# Landau–Zener gate for carrier heating in GaN

## Result

An electron is driven along the crystal c-axis by a uniform, constant field of magnitude $\mathcal E$. It meets an avoided crossing of two bands with minimum gap $D$ and asymptotic group velocities $+v$ and $-v$ along the drive. If it arrives in the lower band, it leaves in the upper band with probability

$$P=\exp\!\left(-\frac{\pi D^2}{4\hbar v q\mathcal E}\right)=e^{-\mathcal E_0/\mathcal E},\qquad \mathcal E_0=\frac{\pi D^2}{4\hbar v q}.$$

With probability $1-P$ it stays in the lower band and its velocity reverses.

**Premises and conventions.** $q>0$ is the elementary charge and $F=q\mathcal E$ the magnitude of the force. The wave number $\kappa$ is counted from the crossing, positive along the force, so that $\hbar\dot\kappa=F$. The transverse wave vector is fixed, the motion is coherent, and two bands take part, with

$$H=\hbar v\kappa\,\sigma_z+\tfrac{D}{2}\sigma_x,\qquad \varepsilon_\pm=\pm\sqrt{\hbar^2v^2\kappa^2+D^2/4}.$$

The linear terms extend to $\kappa=\pm\infty$, except where a finite range is stated.

**Unequal velocities.** For asymptotic velocities $+v_1$ and $-v_2$ (both $v_i>0$), replace $v$ by $(v_1+v_2)/2$. The remaining term, $\hbar\kappa(v_1-v_2)/2$ times the unit matrix, adds a common phase and leaves $P$ unchanged.

**Direction.** $D$ and $v$ belong to the crossing met along the chosen axis. For two axes with scales $\mathcal E_{0,1}$ and $\mathcal E_{0,2}$ at the same field,

$$\frac{P_1}{P_2}=\exp\!\left(\frac{\mathcal E_{0,2}-\mathcal E_{0,1}}{\mathcal E}\right).$$

This ratio tends to 1 at high field, with leading correction $(\mathcal E_{0,2}-\mathcal E_{0,1})/\mathcal E$. At low field it grows exponentially if $\mathcal E_{0,2}>\mathcal E_{0,1}$.

## Dimensional analysis

The inputs are $D$ (energy), $v$ (length/time), $F$ (energy/length) and $\hbar$ (energy × time). A product $D^a v^b F^c\hbar^d$ is dimensionless if

$$a+c+d=0,\qquad b-c=0,\qquad d-b=0.$$

Hence $b=c=d$ and $a=-2b$. There is one independent group, so $P$ is a function of $D^2/(\hbar vF)$. It is convenient to use

$$\delta=\frac{D}{2\sqrt{\hbar vF}},\qquad P=e^{-\pi\delta^2}.$$

The number $\delta$ is also a ratio of two times. The carrier needs $D/(2vF)$ to move from $\kappa=0$ to the point where $\hbar v\kappa=D/2$, and the unit of time formed without $D$ is $\sqrt{\hbar/(vF)}$. Their quotient is $\delta$.

The logarithmic sensitivities follow by differentiation:

$$\frac{\partial\ln P}{\partial\ln\mathcal E}=\frac{\partial\ln P}{\partial\ln v}=\frac{\mathcal E_0}{\mathcal E},\qquad
\frac{\partial\ln P}{\partial\ln D}=-\frac{2\mathcal E_0}{\mathcal E}.$$

## Regimes and crossovers

Each parameter is varied with the others fixed. Its scale is the value at which $P=1/e$.

| Parameter | Scale | Open gate, $P\to1$ | Blocked gate, $P\to0$ | $P=1/2$ at |
|---|---|---|---|---|
| $\mathcal E$ | $\mathcal E_0=\pi D^2/(4\hbar vq)$ | $\mathcal E\gg\mathcal E_0$: $1-\mathcal E_0/\mathcal E$ | $\mathcal E\ll\mathcal E_0$: $e^{-\mathcal E_0/\mathcal E}$ | $\mathcal E_0/\ln2$ |
| $D$ | $D_0=2\sqrt{\hbar vF/\pi}$ | $D\ll D_0$: $1-D^2/D_0^2$ | $D\gg D_0$: $e^{-D^2/D_0^2}$ | $D_0\sqrt{\ln2}$ |
| $v$ | $v_0=\pi D^2/(4\hbar F)$ | $v\gg v_0$: $1-v_0/v$ | $v\ll v_0$: $e^{-v_0/v}$ | $v_0/\ln2$ |

On the open side the next term is half the square of the first correction, with positive sign. On the blocked side the leading correction to $P=0$ is the exponential itself. As a function of $\mathcal E$ or $v$ it vanishes faster than any power, so a power series about zero field gives $P=0$ at every order.

### Finite linear range

Let the crossing model hold for $-K\le\kappa\le K$, and let the initial and final states be the band states at these ends. Two further numbers appear:

$$T=K\sqrt{\frac{\hbar v}{F}},\qquad r=\frac{\delta}{T}=\frac{D}{2\hbar vK}.$$

The ratio $r$ does not contain the field. As $F\to\infty$ the probability of staying in the lower band tends to a constant instead of zero:

$$1-P\;\to\;\frac{r^2}{1+r^2}.$$

For $r\ll1$ and $\delta\ll1$ the leading order in $\delta$ is

$$1-P=\delta^2\left|\frac1T+i\,e^{iT^2}\!\int_{-T}^{T}e^{-i\tau^2}d\tau\right|^2,$$

with the two limits

$$T\gg1:\quad 1-P\simeq\pi\delta^2\left[1-\frac{\cos(T^2-\pi/4)}{\sqrt\pi\,T^3}\right],$$

$$T\ll1:\quad 1-P\simeq r^2\left[1+\tfrac43T^4\right].$$

The leading forms $\pi\delta^2$ and $r^2$ are equal at $T^2=1/\pi$, which defines the second crossover field

$$\mathcal E_K=\frac{\pi\hbar vK^2}{q},\qquad \frac{\mathcal E_0}{\mathcal E_K}=r^2.$$

For $r\ll1$ there are thus three field regimes:

- $\mathcal E\ll\mathcal E_0$: the gate is blocked.
- $\mathcal E_0\ll\mathcal E\ll\mathcal E_K$: the staying probability falls as $\mathcal E_0/\mathcal E$.
- $\mathcal E\gg\mathcal E_K$: the staying probability levels off at $r^2$.

## Numbers for a model of the c-axis

The field is 0.3 V/nm. The crossing has an assumed gap $D=$ 0.3 eV and an assumed velocity $v=$ 5 × 10⁵ m/s. A second model axis has the same velocity and an assumed gap of 0.6 eV. All results below that use these parameters belong to the model.

For the c-axis model, $\mathcal E_0=$ 0.215 V/nm, $\delta=$ 0.477 and $P=$ 0.489. The time unit $\sqrt{\hbar/(vF)}$ is 2.09 fs. Raising the field by a small fraction raises $P$ by 0.716 times that fraction.

The half-transmission values, each with the other parameters held at the setting, are:

- field: 0.310 V/nm
- gap: 0.295 eV
- velocity: 5.16 × 10⁵ m/s

The second axis has $\mathcal E_0=$ 0.859 V/nm. The operating field lies above the scale of the first axis and below that of the second.

The field $\mathcal E$ is varied in the plot of $P$ for the two model axes, with the gaps fixed at 0.3 eV and 0.6 eV, the velocity at 5 × 10⁵ m/s and the linear terms extended to infinity. Each curve crosses $P=1/e$ at its own scale $\mathcal E_0$, and the operating field falls between the two crossings. There the c-axis gate is already about half open, while that of the second axis is still nearly blocked.

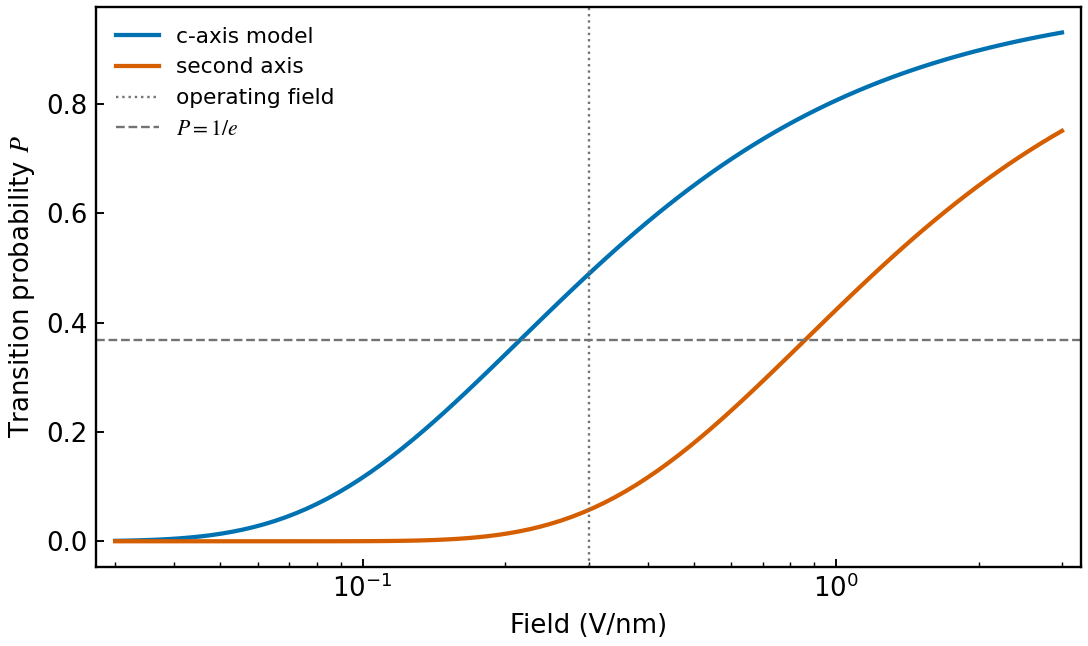

| Field (V/nm) | $P$, c-axis model | $P$, second axis | Ratio |
|---|---|---|---|
| 0.1 | 0.117 | 1.86 × 10⁻⁴ | 629 |
| 0.3 | 0.489 | 0.0571 | 8.57 |
| 1 | 0.807 | 0.424 | 1.90 |

With an assumed linear half-range $K=$ 2 nm⁻¹, the c-axis model has $r=$ 0.228. The second crossover lies at $\mathcal E_K=$ 4.14 V/nm, above the operating field, and the high-field limit of $1-P$ is 0.0494.

**Link to impact ionisation.** The band gap of wurtzite GaN is 3.44 eV at 300 K (compiled value, Wing 2021). An electron that creates an electron–hole pair without energy from phonons or the field leaves two electrons at or above the conduction minimum and one hole at or below the valence maximum. Energy conservation then requires an initial energy of at least the band gap above the conduction minimum.

Let the crossing be centred at an assumed 2.5 eV above that minimum, and let the lower band have its maximum there. Its top is at 2.35 eV, below the ionisation requirement. If no other process transfers the electron between bands, it must pass the gate before it can ionise. The directional dependence of $P$ therefore enters the heating that precedes ionisation.

## Proofs

### Transition probability

Set $\kappa=Ft/\hbar$ and $\tau=t\sqrt{vF/\hbar}$. The amplitudes of the two crossing states obey

$$i\dot a=\tau a+\delta b,\qquad i\dot b=-\tau b+\delta a,$$

where the dot denotes $d/d\tau$. The state with amplitude $a$ is the lower band at $\tau\to-\infty$ and the upper band at $\tau\to+\infty$. Hence $P=|a(+\infty)|^2$ if $|a(-\infty)|=1$ and $b(-\infty)=0$.

Differentiate the first equation and eliminate $b$ through $\delta b=i\dot a-\tau a$:

$$\ddot a+(\tau^2+\delta^2+i)\,a=0.$$

With $z=-\sqrt2\,e^{i\pi/4}\tau$ and $\nu=-i\delta^2/2$ this becomes Weber's equation,

$$\frac{d^2a}{dz^2}+\left(\nu+\tfrac12-\tfrac{z^2}{4}\right)a=0.$$

The solution $a=C\,D_\nu(z)$, where $D_\nu$ is the parabolic cylinder function, meets the initial condition. For $\tau\to-\infty$, $\arg z=\pi/4$ and $D_\nu(z)\sim z^\nu e^{-z^2/4}$. This gives $i\dot a-\tau a\to0$, hence $b\to0$.

For $\tau\to+\infty$, take $\arg z=-3\pi/4$. The asymptotic form is then

$$D_\nu(z)\sim z^\nu e^{-z^2/4}-\frac{\sqrt{2\pi}}{\Gamma(-\nu)}e^{-i\pi\nu}z^{-\nu-1}e^{z^2/4}.$$

The second term decays as $1/|z|$, because $z^2$ and $\nu$ are imaginary. The factor $e^{-z^2/4}$ has modulus 1 at both ends, and $|z^\nu|=e^{(\delta^2/2)\arg z}$. Therefore

$$\left|\frac{a(+\infty)}{a(-\infty)}\right|=\exp\!\left[\frac{\delta^2}{2}\left(-\frac{3\pi}{4}-\frac{\pi}{4}\right)\right]=e^{-\pi\delta^2/2}.$$

Squaring gives $P=e^{-\pi\delta^2}$, and inserting $\delta$ gives the stated formula.

### Open-gate correction

For small $\delta$, first-order perturbation theory gives

$$1-P\simeq\delta^2\left|\int_{-\infty}^{\infty}e^{-i\tau^2}d\tau\right|^2=\pi\delta^2.$$

This equals the first term in the expansion of $1-e^{-\pi\delta^2}$.

### Finite range

Let $|1\rangle$ and $|2\rangle$ be the crossing states with amplitudes $a$ and $b$. With $\tan\chi=\delta/T=r$, the lower-band states at the two ends are

$$\cos\tfrac\chi2\,|1\rangle-\sin\tfrac\chi2\,|2\rangle\quad(\tau=-T),\qquad
-\sin\tfrac\chi2\,|1\rangle+\cos\tfrac\chi2\,|2\rangle\quad(\tau=T).$$

As $F\to\infty$ at fixed $K$, both $T$ and $\delta$ tend to zero and the evolution operator tends to the unit matrix. The staying probability becomes the squared overlap, $\sin^2\chi=r^2/(1+r^2)$.

For finite $T$ and first order in $\delta$, each end state contributes $-\delta/(2T)$ to the staying amplitude. The phases of $|1\rangle$ and $|2\rangle$ over the whole interval vanish, because $\int_{-T}^{T}\tau\,d\tau=0$. Coupling during the passage contributes $-i\delta e^{iT^2}\int_{-T}^{T}e^{-i\tau^2}d\tau$. The sum is

$$-\delta\left[\frac1T+i e^{iT^2}\int_{-T}^{T}e^{-i\tau^2}d\tau\right],$$

whose squared modulus is the stated result.

For large $T$, two integrations by parts give

$$\int_T^\infty e^{-i\tau^2}d\tau\simeq e^{-iT^2}\left(\frac{1}{2iT}+\frac{1}{4T^3}\right).$$

The terms in $1/T$ cancel, and the bracket becomes $i\sqrt\pi\,e^{i(T^2-\pi/4)}-i/(2T^3)$. Its squared modulus gives the cosine correction.

For small $T$, expansion gives $1/T+2iT-\tfrac43T^3$ for the bracket. Its squared modulus is $1/T^2+4T^2-\tfrac83T^2=1/T^2+\tfrac43T^2$ to this order. Multiplication by $\delta^2=r^2T^2$ gives the high-field form.